\section*{Detuning window of Pauli spin blockade}

\textbf{Conventions for all problems.} A double dot holds two electrons. The label $(n_L,n_R)$ gives the electron numbers of the left and right dot, and the configurations considered are $(1,1)$ and $(0,2)$. The detuning $\varepsilon$ is an energy. It lowers every $(0,2)$ level by $\varepsilon$ relative to the $(1,1)$ levels, and its zero is the point where, without tunnelling and at zero magnetic field, the lowest $(1,1)$ and $(0,2)$ singlets are degenerate. The letters $S$ and $T$ denote spin singlet and spin triplet. Tunnelling conserves spin.

\section*{Problem 1: The singlet-triplet splitting of the filled dot}

The right dot has a lower valley level at energy $0$, an upper valley level of the same orbital at $E_V>0$, and a first orbital excitation at $E_{\mathrm{orb}}>0$. Further levels lie higher. Two electrons in this dot repel with an energy $U$ that is the same for every pair of levels. Find the splitting $E_{ST}$ between the lowest $(0,2)$ triplet and the lowest $(0,2)$ singlet at zero field.

\subsection*{Solution}

The complete two-electron state is antisymmetric under exchange. The singlet spin state is antisymmetric, so its orbital-valley part is symmetric, and both electrons can occupy the lower valley level. The lowest singlet energy is therefore
\begin{equation}
E_S=U .
\end{equation}
The triplet spin states are symmetric, so their orbital-valley part is antisymmetric. It vanishes if both electrons occupy the same level. The cheapest choice is the lower valley level together with the next level above it:
\begin{equation}
E_T=U+\min(E_V,E_{\mathrm{orb}}).
\end{equation}
Subtraction gives
\begin{equation}
E_{ST}=E_T-E_S=\min(E_V,E_{\mathrm{orb}}).
\end{equation}
For $E_V<E_{\mathrm{orb}}$ the splitting equals the valley splitting $E_V$. This identification rests on the common repulsion $U$. The window derived in Problem 3 needs $E_{ST}>0$ as its input, whatever interaction produces that value.

\section*{Problem 2: Which matrix elements move the charge?}

Let $E_V<E_{\mathrm{orb}}$. Write $|L\rangle$ for the lower valley state of the left dot, and $|a\rangle$ and $|b\rangle$ for the lower and upper valley states of the right dot. The one-electron tunnelling operator $\hat t$ is independent of spin and has the elements $\langle a|\hat t|L\rangle=t_a$ and $\langle b|\hat t|L\rangle=t_b$, made real and non-negative by the choice of phases of $|a\rangle$ and $|b\rangle$.

(a) Find the transfer elements $\tau_S$ and $\tau_T$ between the lowest $(1,1)$ and $(0,2)$ states of each spin type.

(b) Tunnelling conserves the valley index $\pm k$ with amplitude $t_0>0$, and the valley eigenstates of dot $d$ are
\begin{equation}
|d,s\rangle=\frac{|d,+k\rangle+s\,e^{i\phi_d}|d,-k\rangle}{\sqrt2},\qquad s=\pm1,
\end{equation}
with $s=-1$ for the lower level. Express $t_a$ and $t_b$ through $\delta=\phi_L-\phi_R$, where $0\le\delta\le\pi$.

\subsection*{Solution}

(a) The orbital-valley parts are
\begin{align}
|S_{11}\rangle&=\frac{|La\rangle+|aL\rangle}{\sqrt2}, & |S_{02}\rangle&=|aa\rangle,\\
|T_{11}\rangle&=\frac{|La\rangle-|aL\rangle}{\sqrt2}, & |T_{02}\rangle&=\frac{|ba\rangle-|ab\rangle}{\sqrt2}.
\end{align}
The two-electron operator is $\hat t_1+\hat t_2$. Moving the electron from $L$ to the right dot turns $|La\rangle$ into $t_a|aa\rangle+t_b|ba\rangle$ and $|aL\rangle$ into $t_a|aa\rangle+t_b|ab\rangle$. In the symmetric combination the two $|aa\rangle$ terms add. In the antisymmetric one they cancel and the $t_b$ terms remain:
\begin{equation}
\tau_S=\sqrt2\,t_a,\qquad \tau_T=t_b .
\end{equation}

(b) The overlap of the valley parts gives
\begin{equation}
\langle R,s'|\hat t|L,s\rangle=\frac{t_0}{2}\left(1+ss'e^{i\delta}\right).
\end{equation}
Equal signs belong to $t_a$ and opposite signs to $t_b$. Taking magnitudes,
\begin{equation}
t_a=t_0\cos\frac{\delta}{2},\qquad t_b=t_0\sin\frac{\delta}{2}.
\end{equation}
At $\delta=0$ the element $\tau_T$ vanishes, and at $\delta=\pi$ the element $\tau_S$ vanishes. The following problems take $0<\delta<\pi$, so that both transfers are allowed.

\section*{Problem 3: The window for weak tunnelling}

Keep the lowest $(1,1)$ and the lowest $(0,2)$ level of each spin type, at zero field. The charge is read after each spin type has settled into its own lowest state, with its spin unchanged. Find the probability of $(0,2)$ for singlet and triplet, and determine where the charge distinguishes them as the tunnelling tends to zero.

\subsection*{Solution}

Without tunnelling, $S_{11}$ and $T_{11}$ lie at energy $0$, $S_{02}$ lies at $-\varepsilon$, and $T_{02}$ lies at $E_{ST}-\varepsilon$. Both spin types are thus described by one matrix in the order $(1,1)$, $(0,2)$:
\begin{equation}
H=\begin{pmatrix}0&\tau\\ \tau&-x\end{pmatrix},
\end{equation}
with $x=\varepsilon$ and $\tau=\tau_S$ for the singlet, and $x=\varepsilon-E_{ST}$ and $\tau=\tau_T$ for the triplet. Its lower eigenvalue is
\begin{equation}
E_-=-\frac{x}{2}-\frac12\sqrt{x^2+4\tau^2}.
\end{equation}
The $(0,2)$ level enters $H$ as $-x$, so the Hellmann--Feynman theorem gives its probability as $-dE_-/dx$:
\begin{equation}
P(x,\tau)=\frac12\left(1+\frac{x}{\sqrt{x^2+4\tau^2}}\right).
\end{equation}
Hence
\begin{equation}
P_S=P(\varepsilon,\tau_S),\qquad P_T=P(\varepsilon-E_{ST},\tau_T).
\end{equation}
As $\tau\to0$, $P$ tends to $1$ for $x>0$ and to $0$ for $x<0$, while it equals $\tfrac12$ at $x=0$ for every $\tau>0$. The contrast $C=P_S-P_T$ then has these limits:

\begin{center}
\begin{tabular}{lccc}
Detuning & $P_S$ & $P_T$ & $C$\\ \hline
$\varepsilon<0$ & $0$ & $0$ & $0$\\
$\varepsilon=0$ & $1/2$ & $0$ & $1/2$\\
$0<\varepsilon<E_{ST}$ & $1$ & $0$ & $1$\\
$\varepsilon=E_{ST}$ & $1$ & $1/2$ & $1/2$\\
$\varepsilon>E_{ST}$ & $1$ & $1$ & $0$
\end{tabular}
\end{center}

The charge distinguishes singlet from triplet with full contrast for
\begin{equation}
0<\varepsilon<E_{ST}.
\end{equation}
Below the window both spin types remain in $(1,1)$. Above it both reach $(0,2)$. The two edges are the singlet and triplet transfer thresholds.

\section*{Problem 4: The window in a magnetic field}

A uniform field of magnitude $B$ is applied along $z$. The Zeeman energy of an electron in dot $d$ is $g_d\mu_BB\,m_s$ with $m_s=\pm\tfrac12$, and $g_R$ is the same for both valley levels.

(a) For $g_L=g_R=g$ and no orbital effect of the field, find the threshold of spin-conserving triplet transfer.

(b) Find the threshold for the triplets with total spin projection $m=\pm1$ when $g_L\ne g_R$, and state what happens to $m=0$.

(c) For equal $g$, find where the lowest $(1,1)$ triplet crosses the $(0,2)$ singlet without tunnelling.

(d) For equal $g$, let the field also shift the $(0,2)$ singlet and triplet by orbital energies $\delta_S(B)$ and $\delta_T(B)$, measured relative to the $(1,1)$ orbital energy. Find the edges of the window.

\subsection*{Solution}

(a) The Zeeman energy of a triplet is $mg\mu_BB$ in both charge configurations. It adds a multiple of the unit matrix to $H$:
\begin{equation}
H_m=H+mg\mu_BB\begin{pmatrix}1&0\\0&1\end{pmatrix}.
\end{equation}
The eigenvectors and $P_T$ do not change. All three triplets keep the threshold $\varepsilon=E_{ST}$, with $E_{ST}$ the zero-field splitting. The singlet has no Zeeman energy, so the lower edge stays at $\varepsilon=0$.

(b) For $m=\pm1$ the Zeeman energy is $m(g_L+g_R)\mu_BB/2$ in $(1,1)$ and $mg_R\mu_BB$ in $(0,2)$. Equating the total energies of the two configurations gives
\begin{equation}
\varepsilon_m=E_{ST}+\frac{m}{2}(g_R-g_L)\mu_BB .
\end{equation}
For $m=0$ the Zeeman operator has the element
\begin{equation}
\langle S_{11}|H_Z|T_{11}^{0}\rangle=\frac12(g_L-g_R)\mu_BB ,
\end{equation}
with the spin states $(|\!\uparrow\downarrow\rangle\mp|\!\downarrow\uparrow\rangle)/\sqrt2$ for $S$ and $T^0$. Singlet and $T^0$ then mix in $(1,1)$, and total spin is not conserved. In a uniform field without orbital effects, the field-independent threshold of all three triplets thus requires equal $g$ factors.

(c) For $g>0$ the lowest $(1,1)$ triplet has $m=-1$ and energy $-g\mu_BB$. The $(0,2)$ singlet has energy $-\varepsilon$. They cross at
\begin{equation}
\varepsilon_{\mathrm{flip}}=g\mu_BB .
\end{equation}
The two states differ in total spin, so spin-conserving tunnelling does not connect them. This field-dependent crossing is distinct from the triplet transfer threshold.

(d) The $(0,2)$ energies, apart from the Zeeman term common to both configurations, become $-\varepsilon+\delta_S$ and $E_{ST}-\varepsilon+\delta_T$. Setting each equal to the $(1,1)$ energy gives the window
\begin{equation}
\delta_S(B)<\varepsilon<E_{ST}+\delta_T(B),
\end{equation}
provided the right side exceeds the left. Its width is $E_{ST}+\delta_T-\delta_S$.

\section*{Problem 5: Finite tunnelling}

Use the two-level model of Problem 3 with finite $\tau_S$ and $\tau_T$.

(a) Show that the area under the contrast, taken between symmetric limits that tend to infinity, equals $E_{ST}$.

(b) A reading is accepted if both the missed singlet transfer $1-P_S$ and the unwanted triplet transfer $P_T$ are at most $\eta$, with $0<\eta<\tfrac12$. Find the accepted detunings.

\subsection*{Solution}

(a) An antiderivative of $P(x,\tau)$ in $x$ is
\begin{equation}
F(x,\tau)=\frac12\left(x+\sqrt{x^2+4\tau^2}\right).
\end{equation}
Between $-\Lambda$ and $\Lambda$ the singlet contributes $F(\Lambda,\tau_S)-F(-\Lambda,\tau_S)=\Lambda$. The triplet contributes
\begin{equation}
\Lambda+\frac12\left[\sqrt{(\Lambda-E_{ST})^2+4\tau_T^2}-\sqrt{(\Lambda+E_{ST})^2+4\tau_T^2}\right],
\end{equation}
which differs from $\Lambda-E_{ST}$ by a term that vanishes as $\Lambda\to\infty$. Therefore
\begin{equation}
\lim_{\Lambda\to\infty}\int_{-\Lambda}^{\Lambda}C\,d\varepsilon=E_{ST}.
\end{equation}
Tunnelling rounds the edges but leaves this area unchanged.

(b) Since $P$ increases with $x$, the singlet condition sets a lower limit. Its boundary obeys
\begin{equation}
\frac{x}{\sqrt{x^2+4\tau_S^2}}=1-2\eta .
\end{equation}
Squaring and solving for the positive root gives $x=\kappa\tau_S$ with
\begin{equation}
\kappa=\frac{1-2\eta}{\sqrt{\eta(1-\eta)}} .
\end{equation}
From $P(-x,\tau)=1-P(x,\tau)$, the triplet condition is $\varepsilon-E_{ST}\le-\kappa\tau_T$. The accepted detunings are
\begin{equation}
\kappa\tau_S\le\varepsilon\le E_{ST}-\kappa\tau_T .
\end{equation}
They exist if $\kappa(\tau_S+\tau_T)\le E_{ST}$. At fixed $\eta$ the interval approaches the full window as both tunnelling elements tend to zero.

\section*{Problem 6: A silicon MOS double dot}

The right dot of a silicon MOS double dot has the valley splitting $E_V=0.5\,\mathrm{meV}$. Model the device with an assumed orbital excitation $E_{\mathrm{orb}}=2\,\mathrm{meV}$ and the common repulsion of Problem 1. The assumed tunnelling amplitude is $t_0=0.01\,\mathrm{meV}$ and the assumed valley phase difference is $\delta=1\,\mathrm{rad}$. The detuning is linear in a gate voltage, $\Delta\varepsilon=e\lambda\,\Delta V$, with $e>0$ the elementary charge and an assumed lever arm $\lambda=0.1$.

(a) Find the weak-tunnelling window in energy and in gate voltage.

(b) A uniform field $B=1\,\mathrm{T}$ is applied. Take an assumed $g=2$ in both dots and assume $\delta_S=\delta_T=0$. Find the triplet threshold and the crossing $\varepsilon_{\mathrm{flip}}$. Then find the change of the $m=+1$ threshold for an assumed difference $g_R-g_L=0.002$.

(c) Find the accepted detunings for $\eta=0.01$ in the two-level model, and both error probabilities at the centre of the weak-tunnelling window.

\subsection*{Solution}

(a) Here $E_V<E_{\mathrm{orb}}$, so Problem 1 gives $E_{ST}=E_V$. The window is
\begin{equation}
0<\varepsilon<0.500\,\mathrm{meV}.
\end{equation}
Its width in gate voltage is
\begin{equation}
\Delta V=\frac{E_{ST}}{e\lambda}=5\,\mathrm{mV}.
\end{equation}

(b) With equal $g$ factors and no orbital shifts, the spin-conserving triplet threshold stays at $0.500\,\mathrm{meV}$. The spin-changing crossing lies at
\begin{equation}
\varepsilon_{\mathrm{flip}}=g\mu_BB=0.116\,\mathrm{meV},
\end{equation}
which is inside the window and does not mark either of its edges. For the stated difference of the $g$ factors, the $m=+1$ threshold rises by
\begin{equation}
\frac12(g_R-g_L)\mu_BB=0.000058\,\mathrm{meV}.
\end{equation}
The $m=-1$ threshold falls by the same amount.

(c) Problem 2 gives
\begin{align}
\tau_S&=\sqrt2\,t_0\cos\frac{\delta}{2}=0.0124\,\mathrm{meV},\\
\tau_T&=t_0\sin\frac{\delta}{2}=0.0048\,\mathrm{meV}.
\end{align}
With $\kappa=9.85$, the accepted detunings are
\begin{equation}
0.122\,\mathrm{meV}\le\varepsilon\le0.453\,\mathrm{meV},
\end{equation}
an interval of width $0.331\,\mathrm{meV}$. At the centre, $\varepsilon=E_{ST}/2$, the missed singlet transfer is
\begin{equation}
1-P_S=0.245\,\%,
\end{equation}
and the unwanted triplet transfer is
\begin{equation}
P_T=0.037\,\%.
\end{equation}
Both errors are below $\eta$ at this point. For the model device, the valley splitting fixes the width of the weak-tunnelling window, while $\tau_S$ and $\tau_T$ set the distances that an accepted reading keeps from its edges.

The probability of $(0,2)$ is plotted against the detuning for both spin types of the model device at zero field, with $E_{ST}=0.500\,\mathrm{meV}$, $t_0=0.01\,\mathrm{meV}$ and $\delta=1\,\mathrm{rad}$. The singlet curve rises around $\varepsilon=0$ and the triplet curve around $\varepsilon=E_{ST}$, with a more gradual rise for the singlet because $\tau_S>\tau_T$. The vertical lines bound the accepted detunings for $\eta=0.01$, and the lower one keeps the greater distance from its edge of the window.

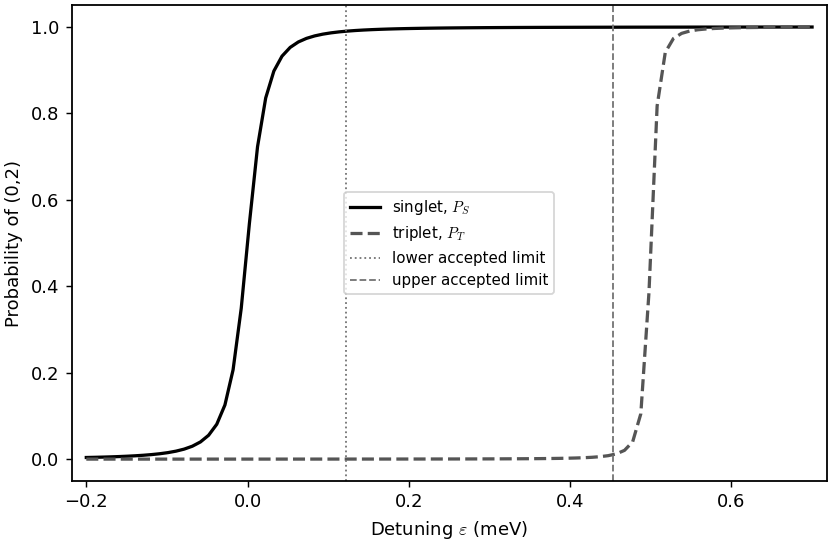

